Question: What pulse does one microcell of a silicon photomultiplier give when the other cells and the load are included?

I am modelling a 6 mm square silicon photomultiplier with N = 14400 cells, read out into R = 50 Ω. Each cell is a diode capacitance Cd in series with a quench resistor Rq, the resistor has a capacitance Cq in parallel, and the metal grid adds a capacitance Cg across the whole array. For one cell with its terminals held at fixed voltages I get a recharge time Rq(Cd + Cq). The full circuit has N + 1 node voltages, though, so I expect N + 1 decaying modes. How many of them appear in the output when one cell fires, what are their time constants and amplitudes, and can I read the recharge time of the cell from the tail of the pulse?

Answer

At most two modes appear. For an avalanche of charge Q, the Laplace transform of the output voltage has two poles and one zero:

V(s) = Q R (1 + s Rq Cq)/(1 + b₁s + b₂s²),

b₁ = Rq(Cd + Cq) + R(Cg + N Cd),

b₂ = R Rq [Cg(Cd + Cq) + N Cd Cq].

The time constant of the tail is longer than Rq(Cd + Cq) for every positive load. Both statements follow from Kirchhoff's current law and the premises below.

1. Premises and conventions

(a) The cathodes of all N diodes are joined to a rail that an ideal source holds at a constant positive voltage Vb. The anode of cell k is an internal node with voltage uₖ(t). It is connected to the common output node, with voltage v(t), through Rq and Cq in parallel. The load R joins the output to ground, and Cg lies between the output and the rail. Voltages are measured from ground.

(b) The cells are identical, and N ≥ 2. The elements Cd, Cq, Cg, Rq and R are lumped, positive and independent of voltage and time. The connections have neither resistance nor inductance.

(c) An avalanche in cell k is a prescribed current iₖ(t) that flows through the diode from cathode to anode, in parallel with Cd. The diodes carry no other conduction current. For the single-cell pulse, one cell has the current Q δ(t), with Q > 0, and all the others have none.

(d) The circuit is at rest before the avalanche. No current flows, so v and all uₖ are zero and each diode holds the reverse voltage Vb. At later times the reverse voltage of diode k is Vb − uₖ, so uₖ is the bias that this cell has lost.

(e) The avalanche ends when the reverse voltage of its diode has fallen to the breakdown voltage Vbr, that is, when its anode has risen by the overvoltage ΔV = Vb − Vbr. This premise serves to fix Q in section 6. The pulse shape rests on (a) to (d).

Transforms are written with capital letters and defined by X(s) = ∫ x(t) exp(−st) dt, taken from just before t = 0 to infinity. By (d), a time derivative becomes a factor s, and the transform of Q δ(t) is Q. The transform V(s) has the unit volt second.

The abbreviations are

C = Cd + Cq,  τr = Rq C,  τz = Rq Cq,  τg = R Cg,  τn = N R Cd.

Here τr is your recharge time. The definitions give τr − τz = Rq Cd, so τz < τr.

2. The node equations

The avalanche current arriving at anode k leaves through Cd, Cq and Rq. The rail voltage is constant, so the current through Cd is Cd duₖ/dt, and

iₖ = Cd duₖ/dt + Cq d(uₖ − v)/dt + (uₖ − v)/Rq.   (1)

The last two terms are the current that cell k delivers to the output node. The sum of these currents over all cells leaves through Cg and R:

Σₖ [Cq d(uₖ − v)/dt + (uₖ − v)/Rq] = Cg dv/dt + v/R.   (2)

The quench branch has the admittance Y = 1/Rq + s Cq = (1 + sτz)/Rq. In terms of Y, the transforms of (1) and (2) are

Iₖ = (s Cd + Y) Uₖ − Y V,   (3)

Σₖ Y (Uₖ − V) = (1 + sτg) V/R.   (4)

3. Eliminating the internal nodes

Since s Cd + Y = (1 + sτr)/Rq, equation (3) gives

Uₖ = [Rq Iₖ + (1 + sτz) V]/(1 + sτr).   (5)

Subtract V from both sides and use τz − τr = −Rq Cd:

Uₖ − V = Rq (Iₖ − s Cd V)/(1 + sτr).

Multiplying by Y gives the current that cell k delivers to the output:

Y (Uₖ − V) = (Iₖ − s Cd V)(1 + sτz)/(1 + sτr).   (6)

The term with Iₖ is the avalanche current, filtered by the cell. The term with V is the current that the cell draws as a passive load. That second term is the same for every cell, fired or not, so the sum over cells contains N rather than N − 1.

Put (6) into (4) and write I = Σₖ Iₖ for the total avalanche current:

(I − s N Cd V)(1 + sτz)/(1 + sτr) = (1 + sτg) V/R.

Multiply by R(1 + sτr) and collect the terms in V:

R (1 + sτz) I = [(1 + sτg)(1 + sτr) + sτn (1 + sτz)] V.   (7)

The square bracket expands to 1 + b₁s + b₂s², with

b₁ = τr + τg + τn = Rq(Cd + Cq) + R(Cg + N Cd),   (8)

b₂ = τg τr + τn τz = R Rq [Cg(Cd + Cq) + N Cd Cq].   (9)

For one avalanche I = Q, and therefore

V(s) = Q R (1 + sτz)/(1 + b₁s + b₂s²).   (10)

This is the result stated at the top. Equation (7) is linear and contains the avalanche currents through their sum alone. The output for any prescribed set of avalanche currents is therefore the convolution of their sum with v(t)/Q, where v(t) is the single-cell pulse.

4. Where the poles lie

Write the denominator as (1 + sτ₁)(1 + sτ₂), so that τ₁ + τ₂ = b₁ and τ₁τ₂ = b₂. The two time constants are then the roots of

P(τ) = τ² − b₁τ + b₂ = (τ − τg)(τ − τr) − τn (τ − τz),

where the second form follows from (8) and (9). Three values of this polynomial locate the roots:

P(τr) = −τn Rq Cd,

P(τz) = Rq Cd (τg − τz),

P(τg) = τn (τz − τg).

P is a parabola that opens upward, and the first value is negative. It therefore has two distinct real roots, one on each side of τr. Their sum and their product are positive, so both roots are positive. The pulse thus consists of decaying exponentials, without oscillation, for every choice of positive element values. With τ₁ as the slow time constant and τ₂ as the fast one,

τ₁ = [b₁ + √(b₁² − 4b₂)]/2,  τ₂ = [b₁ − √(b₁² − 4b₂)]/2,   (11)

0 < τ₂ < τr < τ₁.   (12)

The other two values of P give three cases.

If τg < τz, then P(τz) is negative and τz lies between the roots. P(τg) is positive, so τg lies outside them, and being smaller than τz it lies below τ₂. Hence τg < τ₂ < τz.

If τg > τz, then P(τg) is negative and τg lies between the roots. P(τz) is positive, and τz < τr < τ₁, so τz lies below τ₂. Hence τz < τ₂ < τg.

If τg = τz, the polynomial factorises as (τ − τz)(τ − τr − τn). Hence τ₂ = τz and τ₁ = τr + τn.

In each case the fast time constant lies in the closed interval between R Cg and Rq Cq. The sum of the roots gives τ₁ = τr + τn + (τg − τ₂), so the slow one obeys

|τ₁ − (τr + τn)| ≤ |τg − τz|.   (13)

In words, the tail has the time constant Rq(Cd + Cq) + N R Cd, with an error no larger than |R Cg − Rq Cq|.

5. The pulse in time

Because the roots are distinct, (10) has the partial fractions

V(s) = Q R [f₁/(1 + sτ₁) + f₂/(1 + sτ₂)].

Comparing numerators requires f₁(1 + sτ₂) + f₂(1 + sτ₁) = 1 + sτz. The constant terms give f₁ + f₂ = 1, and the terms in s give f₁τ₂ + f₂τ₁ = τz. The solution is

f₁ = (τ₁ − τz)/(τ₁ − τ₂),  f₂ = (τz − τ₂)/(τ₁ − τ₂).   (14)

The inverse transform of 1/(1 + sτ) is exp(−t/τ)/τ, so for t > 0

v(t) = A₁ exp(−t/τ₁) + A₂ exp(−t/τ₂),   (15)

A₁ = Q R f₁/τ₁,  A₂ = Q R f₂/τ₂.

Integrating v/R over all positive times shows that the slow term carries the charge Q f₁ through the load and the fast term carries Q f₂. Their sum is Q. The area of the pulse is therefore Q R, whatever the capacitances and the quench resistance are.

The start of the pulse follows from the expansion of its transform at large s, which for a sum of exponentials reads V = v(0⁺)/s + v′(0⁺)/s² + …, with the prime denoting a time derivative. Expanding (10) in the same way and comparing terms gives

v(0⁺) = Q R τz/b₂,  v′(0⁺) = Q R (b₂ − b₁τz)/b₂².   (16)

Define the capacitance

Ch = Cg + N Cd Cq/C,

which is Cg in parallel with N series pairs of Cd and Cq. Equation (9) becomes b₂ = R Ch τr, and the initial step is

v(0⁺) = (Cq/C) Q/Ch.   (17)

Neither resistance appears in (17). The step is the share Cq/C of the avalanche charge, placed on the capacitance Ch.

6. The charge of one avalanche

Integrate (1) across t = 0. The voltages stay finite, so the resistor passes no charge in that instant. For the fired cell, whose anode voltage is called u from here on, this leaves

Q = C u(0⁺) − Cq v(0⁺).

Inserting (17) gives u(0⁺) = (Q/C)(1 + ε), with ε = Cq²/(C Ch). Premise (e) sets u(0⁺) = ΔV, so

Q = C ΔV/(1 + ε).   (18)

Since C Ch > N Cd Cq, the correction satisfies ε < Cq/(N Cd). For large N at fixed cell parameters, the charge therefore tends to (Cd + Cq) ΔV.

7. How the load sets the shape

The slow amplitude A₁ is positive, because τ₁ > τr > τz. The fast amplitude A₂ has the sign of τz − τ₂, which by section 4 is the sign of τz − τg. It changes sign at the load

Ra = Rq Cq/Cg.

The initial slope in (16) has the sign of

b₂ − b₁τz = τg (τr − τz) − τz τr = Rq Cg Cd (R − Rb),

where Rb = Ra C/Cd is larger than Ra. These two loads separate the possible shapes.

For R < Ra, both amplitudes are positive. The pulse jumps to its maximum and falls as a fast component on top of a slow tail.

For R = Ra, the zero cancels the fast pole. The pulse is a single exponential with the time constant τr + τn.

For R > Ra, the fast amplitude is negative, and differentiating (15) gives

exp(t/τ₁) v′(t) = −A₁/τ₁ + (|A₂|/τ₂) exp[−t(1/τ₂ − 1/τ₁)].

The right side decreases steadily toward a negative limit. If Ra < R ≤ Rb, it starts at or below zero, and the pulse still falls from its initial step. If R > Rb, it starts above zero and crosses zero once, so the pulse goes on rising to a single maximum at

tp = [τ₁τ₂/(τ₁ − τ₂)] ln[|A₂| τ₂⁻¹/(A₁ τ₁⁻¹)].

The pulse is positive in all these cases. For A₂ ≥ 0 this is immediate from (15). For A₂ < 0, the product v(t) exp(t/τ₁) increases from the positive value v(0⁺).

Your calculation with fixed terminal voltages is the limit R → 0. There b₁ → τr and b₂ → 0, so τ₁ → τr and τ₂ → 0. The relation τ₂ = b₂/τ₁ gives the fast root to first order in R, and τ₁ = b₁ − τ₂ then gives the slow one:

τ₂ = R Ch + O(R²),  τ₁ = τr + N R Cd²/C + O(R²).   (19)

In the same limit (14) gives f₂ → τz/τr = Cq/C, so the fast component carries the share Cq/C of the charge and the tail carries Cd/C.

8. The other modes and the recovery of the fired cell

Subtract (1) for one cell from (1) for another. The output voltage drops out, and for t > 0 the difference d of the two anode voltages obeys

C dd/dt + d/Rq = 0.

Every such difference decays with the time constant τr, whatever the load. There are N − 1 independent differences. Together with the two modes of section 4 they make up the N + 1 modes you counted. In a pure difference mode the anode voltages sum to zero and v = 0, so the cell currents in (2) cancel and nothing reaches the load.

By (5), all the unfired cells have the same anode voltage w, with the transform W = V (1 + sτz)/(1 + sτr). The fired cell has the additional term Q Rq/(1 + sτr), so

u(t) = (Q/C) exp(−t/τr) + w(t).   (20)

To find w, split the factor that multiplies V:

(1 + sτz)/(1 + sτr) = Cq/C + (Cd/C)/(1 + sτr).

The convolution theorem then gives

w(t) = (Cq/C) v(t) + (Cd/C) ∫₀ᵗ v(t′) exp[−(t − t′)/τr] dt′/τr,   (21)

where t′ is the integration variable. This is a combination of present and past values of v with positive weights. The weights add up to 1 − (Cd/C) exp(−t/τr), which is less than 1. Since v is positive, w lies between zero and the maximum of v. By (20), the fired cell thus recovers as a single exponential with time constant τr, apart from an offset no larger than the height of the output pulse.

Inserting (15) into (21) and integrating each exponential gives

w(t) = (Cq/C) v(t) + (Cd/C) Σⱼ Aⱼ τⱼ [exp(−t/τⱼ) − exp(−t/τr)]/(τⱼ − τr),   (22)

with j = 1, 2. By (12), neither denominator vanishes.

A charge balance shows where the avalanche charge is held during the pulse. Sum (1) over all cells and use (2):

Σₖ iₖ = d/dt (Cd Σₖ uₖ + Cg v) + v/R.

Integrate from just before the avalanche to a time t > 0, using (15) for v. The charge that has yet to pass through the load is

Cd u + (N − 1) Cd w + Cg v = Q [f₁ exp(−t/τ₁) + f₂ exp(−t/τ₂)].   (23)

The three terms on the left belong to the fired cell, the unfired cells and the grid. The voltage w enters with the factor N − 1, so the unfired cells can hold most of the remaining charge even when w is far below u.

You therefore cannot identify the tail constant with the recharge time, since τ₁ > τr for every positive load. If both time constants of the pulse are known, together with Cg and N Cd, the sum of the roots gives the recharge time as

τr = τ₁ + τ₂ − R(Cg + N Cd).

9. Numbers for your array

A square of side 6 mm filled with 14400 square cells has a pitch of 50 µm, and the load is R = 50 Ω. For the rest I take the assumed model parameters Cd = 80 fF, Cq = 20 fF, Rq = 300 kΩ, Cg = 40 pF and ΔV = 3 V. All the results below belong to this model.

The four basic times are

τr = 30 ns,  τz = 6 ns,  τg = 2 ns,  τn = 57.6 ns.

Equations (8) and (9) give b₁ = 89.6 ns and b₂ = 406 ns². From (11), the time constants of the pulse are

τ₁ = 84.8 ns,  τ₂ = 4.78 ns.

The fast one lies between τg and τz, as section 4 requires. The estimate τr + τn = 87.6 ns differs from τ₁ by 2.78 ns, within the bound of 4 ns set by (13). The tail is slower than the recharge of the cell by a factor of 2.83.

The capacitance that takes the initial step is Ch = 270 pF, which makes ε = 1.5 × 10⁻⁵. By (18), the avalanche charge is Q = 300 fC, or 1.87 × 10⁶ elementary charges. The two limiting loads are Ra = 150 Ω and Rb = 187.5 Ω. Your load is below Ra, so both amplitudes are positive:

v(t) = 0.174 mV × exp(−t/τ₁) + 0.0477 mV × exp(−t/τ₂).

The maximum is the initial step, v(0⁺) = 0.222 mV. The fast term supplies 21.5 % of this height but carries 1.52 % of the charge, compared with the share Cq/C = 20 % that it would carry in the limit R → 0.

At t = 150 ns after the avalanche, (20) and (22) give u = 20.3 mV and w = 0.0413 mV. The fired cell has then regained 99.3 % of its overvoltage, while the output still stands at 13.4 % of its maximum. By (23), 16.8 % of the avalanche charge has yet to pass through the load. Most of it is on the unfired cells: they hold 15.9 % of Q, against 0.54 % on the fired cell and 0.40 % on the grid.

The tail of the output falls much more slowly than the bias u that the fired cell has lost, as the plot of both shows for R = 50 Ω and the parameters above, with each divided by its initial value on a logarithmic scale. Once the fast term has died away, the output joins the straight line of its slow term, with τ₁ = 84.8 ns. The fired cell follows a steeper, almost straight line with τr = 30 ns, so the slope of the tail would overstate the recharge time by a factor of 2.83.

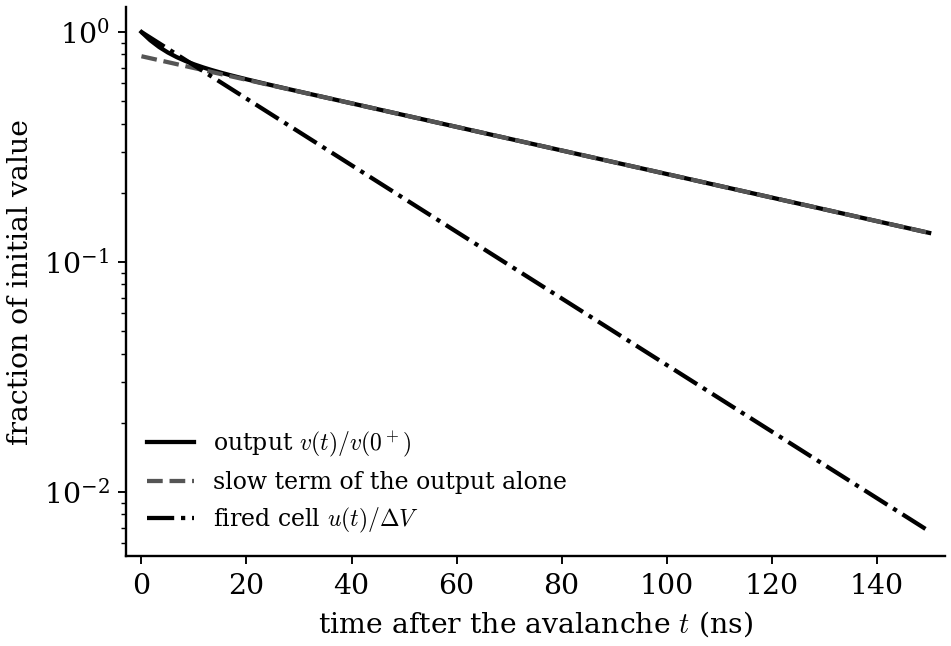

